Exchange oscillations under quasistatic detuning noise: the quality factor

RESULT

Let the exchange splitting of a singlet-triplet qubit be J(ε) = J₀ exp(ε/ε₀). Let the detuning carry Gaussian quasistatic noise of rms s ≪ ε₀. The number of exchange oscillations within the dephasing time T₂* is then, to leading order in s/ε₀,

  N = J T₂*/(2πħ) = ε₀/(√2 π s).

J has dropped out. Sections 1 to 5 derive this, section 6 finds the next term in s/ε₀, section 7 determines which J(ε) have the property, and section 8 puts in numbers.

1. PREMISES AND CONVENTIONS

(P1) Two states take part: the singlet S and the unpolarised triplet T₀ of two electrons in a double dot. The splitting is J = E(T₀) − E(S) > 0. During the evolution there is no difference in Zeeman energy between the dots, so S and T₀ are energy eigenstates.

(P2) The detuning ε is an energy. J(ε) = J₀ exp(ε/ε₀), with constants J₀ > 0 and ε₀ > 0, holds at every detuning that the noise reaches.

(P3) The noise is quasistatic. In each run the detuning is ε + δε, with δε constant during the run. From run to run δε is drawn independently from a Gaussian of mean zero and rms s. The value of s does not depend on ε.

(P4) No other process disturbs the phase between S and T₀.

Notation:
• J without an argument is the nominal splitting J(ε), at δε = 0.
• σ = s/ε₀ is the relative noise strength.
• z = δε/s is a standard Gaussian variable, with density exp(−z²/2)/√(2π).
• ⟨…⟩ is the average over z, that is, over runs.
• θ = Jt/ħ is the nominal phase after time t.

Convention for T₂*: the first time at which the contrast of the averaged oscillation has fallen to 1/e. For a Gaussian decay this means contrast = exp[−(t/T₂*)²].

Convention for N: T₂* divided by the nominal period 2πħ/J.

2. ONE RUN

Prepare the equal superposition

  |ψ₀⟩ = (|S⟩ + |T₀⟩)/√2.

Put the zero of energy midway between the levels. For a splitting J′ that is constant during the run, S gains the factor exp(+iJ′t/2ħ) and T₀ the factor exp(−iJ′t/2ħ). The overlap with the initial state is

  ⟨ψ₀|ψ(t)⟩ = ½[exp(iJ′t/2ħ) + exp(−iJ′t/2ħ)] = cos(J′t/2ħ).

The return probability is its square:

  P(t) = cos²(J′t/2ħ) = ½[1 + cos(J′t/ħ)].  (1)

One run thus oscillates at full contrast with period 2πħ/J′. Decay has to come from the average over runs.

3. AVERAGE OVER RUNS

By (P2) and (P3) the splitting in a run is

  J′ = J₀ exp[(ε + δε)/ε₀] = J exp(σz).

The noise multiplies J by a factor whose distribution does not depend on J. Insert this in (1) and average:

  P̄(t) = ½{1 + Re⟨exp[iθ exp(σz)]⟩}.

Split off the nominal phase and define the scaled time

  u = σθ = σJt/ħ.

Then

  P̄(t) = ½{1 + Re[exp(iθ) D(u)]},  (2)

  D(u) = ⟨exp{iu[exp(σz) − 1]/σ}⟩.  (3)

The factor exp(iθ) is the nominal oscillation. The modulus |D| is its contrast, and the argument of D shifts its phase.

Independence of J before any approximation. For fixed σ, D depends on J and t through u alone. Let u* be the first value of u with |D(u)| = 1/e. It exists for these reasons:
• D(0) = 1, and D is continuous.
• exp(σz) has an integrable probability density, so by the Riemann–Lebesgue lemma D(u) → 0 as u → ∞.

The value u* depends on σ alone. Since u* = σJT₂*/ħ,

  N = JT₂*/(2πħ) = u*(σ)/(2πσ).  (4)

The right side contains no J. Under (P1) to (P4), N is therefore independent of J at any noise strength. The condition s ≪ ε₀ serves to find u*.

4. LEADING ORDER IN σ

Linearise the splitting in the noise:

  exp(σz) ≈ 1 + σz, or J′ ≈ J + J δε/ε₀.

The rms spread of the splitting is then Js/ε₀. In (3) the bracket divided by σ becomes z, and D(u) becomes

  G(u) = ⟨exp(iuz)⟩.

Calculation of G. The Gaussian density obeys z exp(−z²/2) = −(d/dz) exp(−z²/2). Integration by parts, with vanishing boundary terms, gives ⟨z f(z)⟩ = ⟨f′(z)⟩ for f(z) = exp(iuz). Hence

  dG/du = i⟨z exp(iuz)⟩ = i · iu⟨exp(iuz)⟩ = −uG.

With G(0) = 1 the solution is

  G(u) = exp(−u²/2).  (5)

Back in physical time, the contrast is

  G = exp[−½(Jst/(ε₀ħ))²].

Set this equal to exp[−(t/T₂*)²]:

  1/T₂*² = ½[Js/(ε₀ħ)]²,

  T₂* = √2 ħε₀/(Js).  (6)

The factor √2 comes from the ½ in the Gaussian exponent together with the 1/e convention. In scaled time, (6) reads u = √2.

Linearised average signal:

  P̄(t) = ½{1 + exp[−(t/T₂*)²] cos(Jt/ħ)}.  (7)

5. THE LINEARISATION IS JUSTIFIED FOR s ≪ ε₀

A small relative error in J′ does not by itself suffice, because the phase θ at T₂* is √2/σ, which grows as σ falls. The error in the phase has to be small. A bound on |D − G| settles this.

Step 1. For real a and b,

  |exp(ia) − exp(ib)| = |∫ exp(iy) dy from b to a| ≤ |a − b|.

Step 2. Apply this inside the average, with a = u[exp(σz) − 1]/σ and b = uz:

  |D(u) − G(u)| ≤ (u/σ)⟨|exp(σz) − 1 − σz|⟩.

Step 3. The function exp(y) − 1 − y is convex and has its minimum, zero, at y = 0. It is nowhere negative, so the modulus bars inside the average can be dropped.

Step 4. Completing the square, σz − z²/2 = σ²/2 − (z − σ)²/2, gives ⟨exp(σz)⟩ = exp(σ²/2). Also ⟨z⟩ = 0. Therefore

  |D(u) − G(u)| ≤ (u/σ)[exp(σ²/2) − 1].  (8)

For small σ the right side tends to uσ/2. It vanishes as σ → 0, uniformly for u between 0 and 2.

Step 5. The first crossing follows. Take any small η > 0.
• On 0 ≤ u ≤ √2 − η, G exceeds 1/e by a fixed margin.
• At u = √2 + η, G lies below 1/e by a fixed margin.
• Since | |D| − G | ≤ |D − G|, for small enough σ the contrast |D| has the same two properties.

So u* lies between √2 − η and √2 + η. As η was arbitrary, u* → √2 for σ → 0.

Insert u* = √2 in (4):

  N = √2/(2πσ) = 1/(√2 πσ) = ε₀/(√2 π s).  (9)

This is the stated result.

Why J cancels. The period is 2πħ/J. The dephasing time is √2 ħ divided by the rms spread of J′, and that spread is proportional to J. Moving the detuning by Δε multiplies J by exp(Δε/ε₀) and divides both times by this same factor. Their ratio stays.

Consequence for rotations. Read the contrast as a function of the angle θ:

  G = exp(−σ²θ²/2).  (10)

A rotation by a chosen angle loses the same contrast at every J. After m whole periods θ = 2πm, and the contrast is exp(−2π²m²σ²) = exp[−(m/N)²]. Faster exchange shortens the rotation without raising its contrast. Under these premises a smaller s/ε₀ raises it.

6. THE NEXT TERM

The expansion of (3) in σ shows how (9) is corrected. Keep u in a bounded interval. Then

  [exp(σz) − 1]/σ = z + σz²/2 + σ²z³/6 + R,

with |R| ≤ σ³z⁴ exp(σ|z|)/24. The Gaussian average of this bound is finite, so R contributes O(σ³) to D. Expand the exponential of the two correction terms to second order in σ:

  exp[iu(σz²/2 + σ²z³/6)] = 1 + iuσz²/2 + σ²(iuz³/6 − u²z⁴/8) + O(σ³).

The remainder is again bounded by powers of |z| with finite Gaussian averages.

The required averages follow from (5), since each factor z is produced by −i d/du:

  ⟨z² exp(iuz)⟩ = (1 − u²)G,
  ⟨z³ exp(iuz)⟩ = i(3u − u³)G,
  ⟨z⁴ exp(iuz)⟩ = (3 − 6u² + u⁴)G.

Collect terms:

  D/G = 1 + iσA + σ²B + O(σ³),

  A = u(1 − u²)/2,
  B = −u(3u − u³)/6 − u²(3 − 6u² + u⁴)/8.

A and B are real. The modulus is therefore |D|/G = 1 + σ²(B + A²/2) + O(σ³). The terms in u⁶ cancel, since B contains −u⁶/8 and A²/2 contains +u⁶/8. What remains is

  B + A²/2 = 2u⁴/3 − 3u²/4.

Taking the logarithm,

  ln|D| = −u²/2 + σ²(2u⁴/3 − 3u²/4) + O(σ³).  (11)

At u = u* the left side is −1. Section 5 showed u* → √2, so the bracket may be evaluated at u² = 2 in this order, where it equals 8/3 − 3/2 = 7/6. Hence

  u*² = 2 + 7σ²/3 + o(σ²),

  u* = √2[1 + 7σ²/12 + o(σ²)].

By (4),

  N = [ε₀/(√2 π s)] · [1 + (7/12)(s/ε₀)² + o(s²/ε₀²)].  (12)

The relative correction has no term linear in s/ε₀. The linear term in D/G is imaginary. It shifts the phase of the oscillation and leaves the modulus unchanged in first order.

7. WHICH J(ε) GIVE A CONSTANT N

Replace (P2) by a positive, continuously differentiable J(ε) with J′(ε) ≠ 0, where the prime now denotes d/dε. Let s be so small that J may be linearised over the noise, with a negligible error in the phase up to T₂*. The rms spread of the splitting is |J′(ε)|s. The steps of section 4 give

  T₂* = √2 ħ/(|J′|s),

  N(ε) = J/(√2 π s|J′|) = 1/(√2 π s |d ln J/dε|).  (13)

For the exponential, d ln J/dε = 1/ε₀, and (9) returns.

Converse. Let N be the same at all ε of an interval. Then |d ln J/dε| is a constant, call it 1/ε₀. Since J′ is continuous and nonzero, its sign is fixed on the interval. Integration gives J = J₀ exp(±ε/ε₀). Within the linearised model with fixed s, a constant N is thus equivalent to an exponential J.

A contrasting case. Let the singlet with one electron in each dot have energy 0, let the singlet with both electrons in one dot have energy −ε, and let tunnelling couple them with matrix element τ > 0. T₀ stays at energy 0. The singlet energies E obey

  E(E + ε) = τ².

The lower root is E = −J, with

  J = ½[ε + √(ε² + 4τ²)].

Differentiate:

  J′ = ½[1 + ε/√(ε² + 4τ²)] = J/√(ε² + 4τ²).

By (13),

  N = √(ε² + 4τ²)/(√2 π s).

To write this in terms of J, use J² − εJ = τ², or ε = J − τ²/J. Then ε² + 4τ² = (J + τ²/J)², and

  N = (J + τ²/J)/(√2 π s).  (14)

Here N depends on J and has its minimum at J = τ, which is ε = 0. The independence of J in (9) is therefore a property of the exponential law, not of exchange in general.

8. NUMERICAL ILLUSTRATION: A MODEL Si/SiGe SINGLET-TRIPLET QUBIT

Assumed parameters of the model:
• exchange scale ε₀ = 0.1 meV
• detuning noise s = 0.005 meV rms

The relative noise strength is σ = s/ε₀ = 0.050. Equation (9) gives

  N = ε₀/(√2 π s) = 4.50 oscillations within T₂*.

Take two operating points, with assumed splittings J = 0.001 meV and J = 0.0002 meV. By (P2) they lie ε₀ ln(Ja/Jb) = 0.161 meV apart in detuning, where Ja is the larger splitting and Jb the smaller. Equation (6) gives T₂*:

  J (meV) | period 2πħ/J (ns) | T₂* (ns) | N
  0.001 | 4.14 | 18.6 | 4.50
  0.0002 | 20.7 | 93.1 | 4.50

Both times change by the same factor, and N does not change.

The dephasing time T₂* from (6) and the period 2πħ/J fall in parallel as J grows, plotted here on logarithmic axes for fixed ε₀ = 0.1 meV and s = 0.005 meV, with the two operating points marked. The constant vertical distance between the lines is the constant ratio N = 4.50.

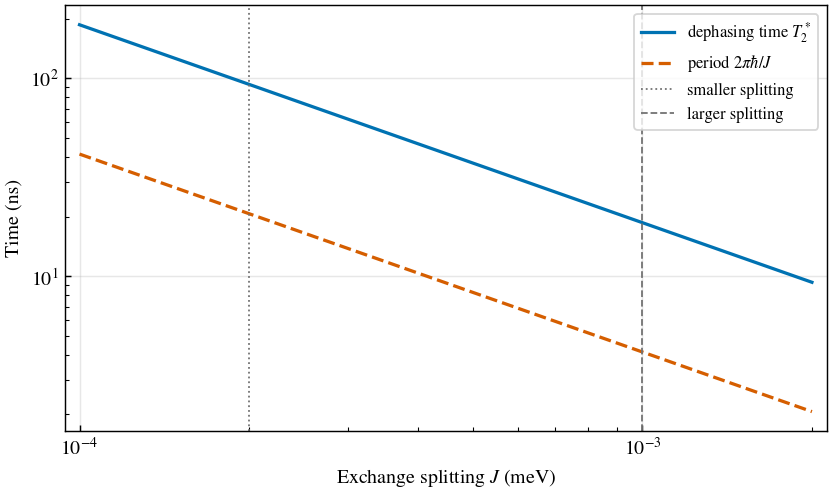

Contrast after whole periods, from (10):

  m = 1: 0.952
  m = 2: 0.821
  m = 4: 0.454

A rotation by π keeps the contrast 0.9877 at either splitting.

Check of the linearisation. The correction in (12) changes N from 4.5016 to 4.5081. At the corrected scaled time u = √2(1 + 7σ²/12), numerical integration of the full average (3) gives |D| = 0.36788, against 1/e = 0.36788. For these assumed parameters the model qubit completes 4.5 exchange oscillations within T₂*, at either operating point.